\section{SEDOR dephasing: limits and scaling}

\subsection{Model and general law}

A spin $S$ is observed in a static solid, and spins $I_k$ of another isotope sit at distances $r_k$, in directions that make angles $\theta_k$ with the field. The secular coupling is
\begin{equation}
\frac{H}{\hbar}=-\sum_k a_k I_{zk}S_z,\qquad a_k=d_k(3\cos^2\theta_k-1),\qquad d_k=\frac{\mu_0\gamma_I\gamma_S\hbar}{4\pi r_k^3}.
\end{equation}
All rates are angular frequencies, and both gyromagnetic ratios are taken as positive. The premises are a rigid lattice, ideal short pulses, unpolarised and uncorrelated $I$ spins, no quadrupole splitting, and no couplings between like spins.

A $\pi/2$ pulse creates transverse $S$ magnetisation. At time $\tau$ a $\pi$ pulse acts on $S$ and another on $I$, and the echo is read at $2\tau$. Let $F$ be its amplitude divided by the amplitude without the $I$ pulse. A neighbour in state $m$ makes $S$ precess at the rate $-a_km$. The $S$ pulse reverses the phase gathered in the first interval. If the neighbour keeps its state, the two intervals cancel. If it is inverted, $m\to-m$, they add to $2ma_k\tau$. The average over the $2I+1$ equally populated states is a geometric sum:
\begin{equation}
\chi_I(x)=\frac{1}{2I+1}\sum_{m=-I}^{I}\cos(2mx)=\frac{\sin[(2I+1)x]}{(2I+1)\sin x},\qquad x=a_k\tau .
\end{equation}
For $I=1/2$ this is the pair law $F=\cos[d\tau(3\cos^2\theta-1)]$.

Let each neighbour site hold an $I$ spin with probability $c$, and let the pulse invert that spin with probability $p$, independently from site to site. A site that is unoccupied by $I$, or whose spin is not inverted, contributes the factor 1. Hence
\begin{equation}
F(\tau)=\prod_k\left[1-q+q\,\chi_I(a_k\tau)\right],\qquad q=cp .
\label{eq:product}
\end{equation}
Isotopic dilution and incomplete inversion therefore enter through their product alone.

\subsection{Dimensional analysis}

For a lattice of fixed shape, every $a_k$ is proportional to one rate $d$, the value of $d_k$ at the nearest-neighbour distance $r$. The ratio $F$ is thus a function of $d\tau$, the field direction, $I$ and $q$. Since $d\propto\gamma_I\gamma_S r^{-3}$, the change $r\to\lambda r$, $\tau\to\lambda^3\tau$ leaves $F$ unchanged.

The second moment of the $S$ line due to fully occupied $I$ sites is the mean square of the precession rate:
\begin{equation}
M_2^{IS}=\mu_2\sum_k a_k^2,\qquad \mu_2=\langle m^2\rangle=\frac{I(I+1)}{3}.
\end{equation}

\subsection{Short times and many neighbours}

With $\mu_4=\langle m^4\rangle=I(I+1)(3I^2+3I-1)/15$, the expansion of the cosine gives $\chi_I=1-2\mu_2x^2+\frac23\mu_4x^4+O(x^6)$. The logarithm of equation (\ref{eq:product}) is then
\begin{equation}
\ln F=-2qM_2^{IS}\tau^2+2q\mu_2^2(q^*-q)\,\tau^4\sum_k a_k^4+O(\tau^6),
\end{equation}
\begin{equation}
q^*=\frac{\mu_4}{3\mu_2^2}=\frac{3I^2+3I-1}{5I(I+1)} .
\end{equation}
The quartic term changes sign at $q=q^*$, which is $1/3$ for $I=1/2$ and $41/75$ for $I=3/2$. Below $q^*$ the echo lies above the Gaussian in this order, and above $q^*$ it lies below.

Two dimensionless quantities bring out the role of the number of neighbours:
\begin{equation}
u=2qM_2^{IS}\tau^2,\qquad N_{\rm eff}=\frac{\left(\sum_k a_k^2\right)^2}{\sum_k a_k^4}.
\end{equation}
$N_{\rm eff}$ equals the number of neighbours when all $|a_k|$ are equal. Substitution gives
\begin{equation}
\ln F=-u+\frac{q^*-q}{2q}\,\frac{u^2}{N_{\rm eff}}+O\!\left(N_{\rm eff}^{-3/2}\right)
\label{eq:neff}
\end{equation}
at fixed $u$ and $q$. The order of the remainder follows from $\max a_k^4\le\sum_k a_k^4$. This means $\max a_k^2/\sum_k a_k^2\le N_{\rm eff}^{-1/2}$, so that $\sum_k a_k^6/(\sum_k a_k^2)^3\le N_{\rm eff}^{-3/2}$.

For $N_{\rm eff}\to\infty$ and $q=1$ the law becomes
\begin{equation}
F=\exp\left(-2M_2^{IS}\tau^2\right).
\end{equation}
At $u=1$ the two terms written in equation (\ref{eq:neff}) have equal magnitude when $qN_{\rm eff}=|q^*-q|/2$. Since $\sum_k a_k^4\le(\sum_k a_k^2)^2$ gives $N_{\rm eff}\ge1$, this condition can be met only for $q\le q^*/3$. As $q\to0$ it fixes the effective number of inverted neighbours, $qN_{\rm eff}$, at $q^*/2$.

In the opposite regime, a fixed finite set of neighbours with $q\to0$, the product expands as
\begin{equation}
F=1-q\sum_k(1-\chi_k)+q^2\sum_{j<k}(1-\chi_j)(1-\chi_k)+O(q^3),
\end{equation}
where $\chi_k=\chi_I(a_k\tau)$. The loss is then linear in $q$ at every $\tau$.

\subsection{Long times}

For half-integer $I$, $\chi_I$ has period $2\pi$ and its minimum is $-1$, at $x=\pi$. If $N$ neighbours share the same $|a_k|=d$ and $q<1/2$, then
\begin{equation}
F\ge(1-2q)^N,
\end{equation}
with equality at $d\tau=\pi$ and a full revival, $F=1$, at $d\tau=2\pi$. The Gaussian $e^{-u}$, with $u=2q\mu_2N(d\tau)^2$, falls below this floor beyond
\begin{equation}
d\tau_f=\sqrt{\frac{-\ln(1-2q)}{2q\mu_2}}=\frac{1}{\sqrt{\mu_2}}\left[1+\frac q2+O(q^2)\right].
\label{eq:floor}
\end{equation}
This upper limit to the Gaussian regime does not depend on $N$.

A powder of isolated pairs behaves differently, because the spread of angles damps the oscillation. For $I=1/2$ and $q=1$, with $y=d\tau$ and $v=\cos\theta$,
\begin{equation}
P(y)=\int_0^1\cos[y(3v^2-1)]\,dv=1-\frac25y^2+\frac{2}{35}y^4+O(y^6).
\end{equation}
For large $y$ the integral is written as that over $(0,\infty)$ minus that over $(1,\infty)$. The first is a Fresnel integral, and the second is integrated by parts:
\begin{equation}
P(y)=\frac12\sqrt{\frac{\pi}{3y}}\cos\left(y-\frac{\pi}{4}\right)+\frac{\sin 2y}{6y}+O(y^{-2}).
\end{equation}
For other half-integer $I$, $F$ is the mean of $P(2my)$ over the positive $m$, and its initial form is $1-\frac85\mu_2y^2$. The zero of this parabola, $y_c=\sqrt{5/(8\mu_2)}$, serves as the definition of the crossover time.

\subsection{Angle and spin as parameters}

Near the magic angle, $\theta=\theta_m+\delta$ with $\cos^2\theta_m=1/3$,
\begin{equation}
3\cos^2\theta-1=-2\sqrt2\,\delta+\delta^2+O(\delta^3).
\end{equation}
At fixed $d\tau$ the spin-$1/2$ pair then gives $F=1-(d\tau)^2(4\delta^2-2\sqrt2\,\delta^3)+O(\delta^4)$. To leading order the phase reaches one radian at $|\delta|=1/(2\sqrt2\,d\tau)$, so the angular window of weak dephasing narrows as $1/\tau$.

For large $I$ at fixed $z=(2I+1)x$,
\begin{equation}
\chi_I=\frac{\sin z}{z}\left[1+\frac{z^2}{6(2I+1)^2}+O(I^{-4})\right].
\end{equation}
The discrete states merge into a uniform distribution of phases. The correction reaches the size of the leading term at $|z|=\sqrt6\,(2I+1)$.

\subsection{Numbers for a two-isotope metal line}

Consider a model of a copper-type wiring line: one fcc crystal whose sites are filled at random by two isotopes, both with an assumed spin of 1.5. The assumed ratios $\gamma/2\pi$ are 11 MHz/T for $S$ and 12 MHz/T for $I$. The assumed nearest-neighbour distance is 0.25 nm, the assumed fraction of $I$ is $c=$ 0.3, and the assumed inversion probability is $p=$ 0.8. Only the twelve nearest neighbours are coupled in the model. Then $q=$ 0.240, $d=$ 3520 s$^{-1}$ and $d/2\pi=$ 560 Hz.

Write $A_k=3\cos^2\theta_k-1$, $G_2=\sum_kA_k^2$ and $G_4=\sum_kA_k^4$. For a field direction with cosines $n_i$ along the cubic axes, summing over the twelve bonds gives
\begin{equation}
G_2=15-9\left(n_1^4+n_2^4+n_3^4\right),\qquad \tau_G=\frac{1}{d\sqrt{2q\mu_2G_2}},
\end{equation}
where $\tau_G$ is the time at which $u=1$. The sum of fourth powers runs from $1/3$ along [111] to 1 along [001]. Hence $\tau_G$ is longest along [001] and shortest along [111], and the two differ by the factor $\sqrt2$. The table compares the product (\ref{eq:product}) at $\tau_G$ with the two terms written in equation (\ref{eq:neff}).

\begin{center}
\begin{tabular}{lcccccc}
\hline
Field & $G_2$ & $G_4$ & $N_{\rm eff}$ & $\tau_G$ ($\mu$s) & $F$, product & $F$, two terms\\
\hline
{[001]} & 6 & $9/2$ & 8 & 150 & 0.400 & 0.398\\
{[110]} & $21/2$ & 34.03 & 3.24 & 113 & 0.456 & 0.448\\
{[111]} & 12 & 12 & 12 & 106 & 0.389 & 0.388\\
\hline
\end{tabular}
\end{center}

The two-term form agrees with the product within 3 per cent in each row, whereas the bare Gaussian gives 0.368 in all three. The deviation is largest along [110], where $N_{\rm eff}$ is smallest.

Along [111] all twelve $|a_k|$ equal $d$. Equation (\ref{eq:floor}) puts the end of the Gaussian regime no later than 297 $\mu$s. The floor, $F=$ 3.9 × 10⁻⁴, is reached at 893 $\mu$s, and the model revives at 1.79 ms. For a powder of isolated, fully inverted pairs with the same $d$, the crossover time $y_c/d$ is 201 $\mu$s.

The Gaussian drops ever further below the product and crosses the floor at $\tau_f$, where the product is still well above it. The curves show $F(\tau)$ on a logarithmic scale for the field along [111], with $q=$ 0.240 and $d=$ 3520 s$^{-1}$ held fixed. The two-term form of equation (\ref{eq:neff}) stays much closer to the product over the plotted range.

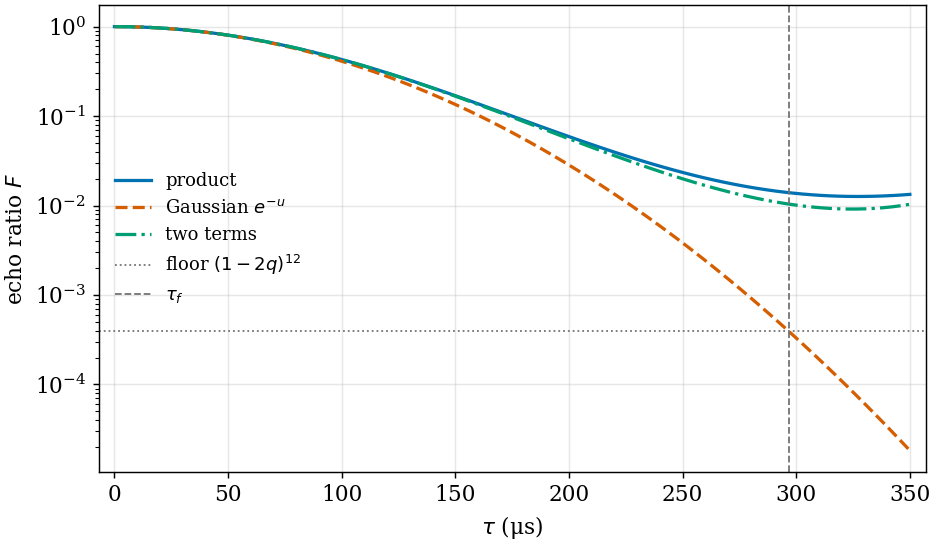

If the roles of the isotopes are exchanged at the same $p$, $d$ and $\mu_2$ stay the same while $c$ becomes $1-c$. Every $\tau_G$ is then multiplied by $\sqrt{c/(1-c)}=$ 0.655.

The distance scaling also fixes the effect of thermal expansion. Let the model lattice have the linear expansion of fcc copper, 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL), held constant over a warming of 10 K. Since $\tau_G\propto r^3$ at fixed $q$, its relative increase to first order is three times the linear strain, or 0.0495 per cent.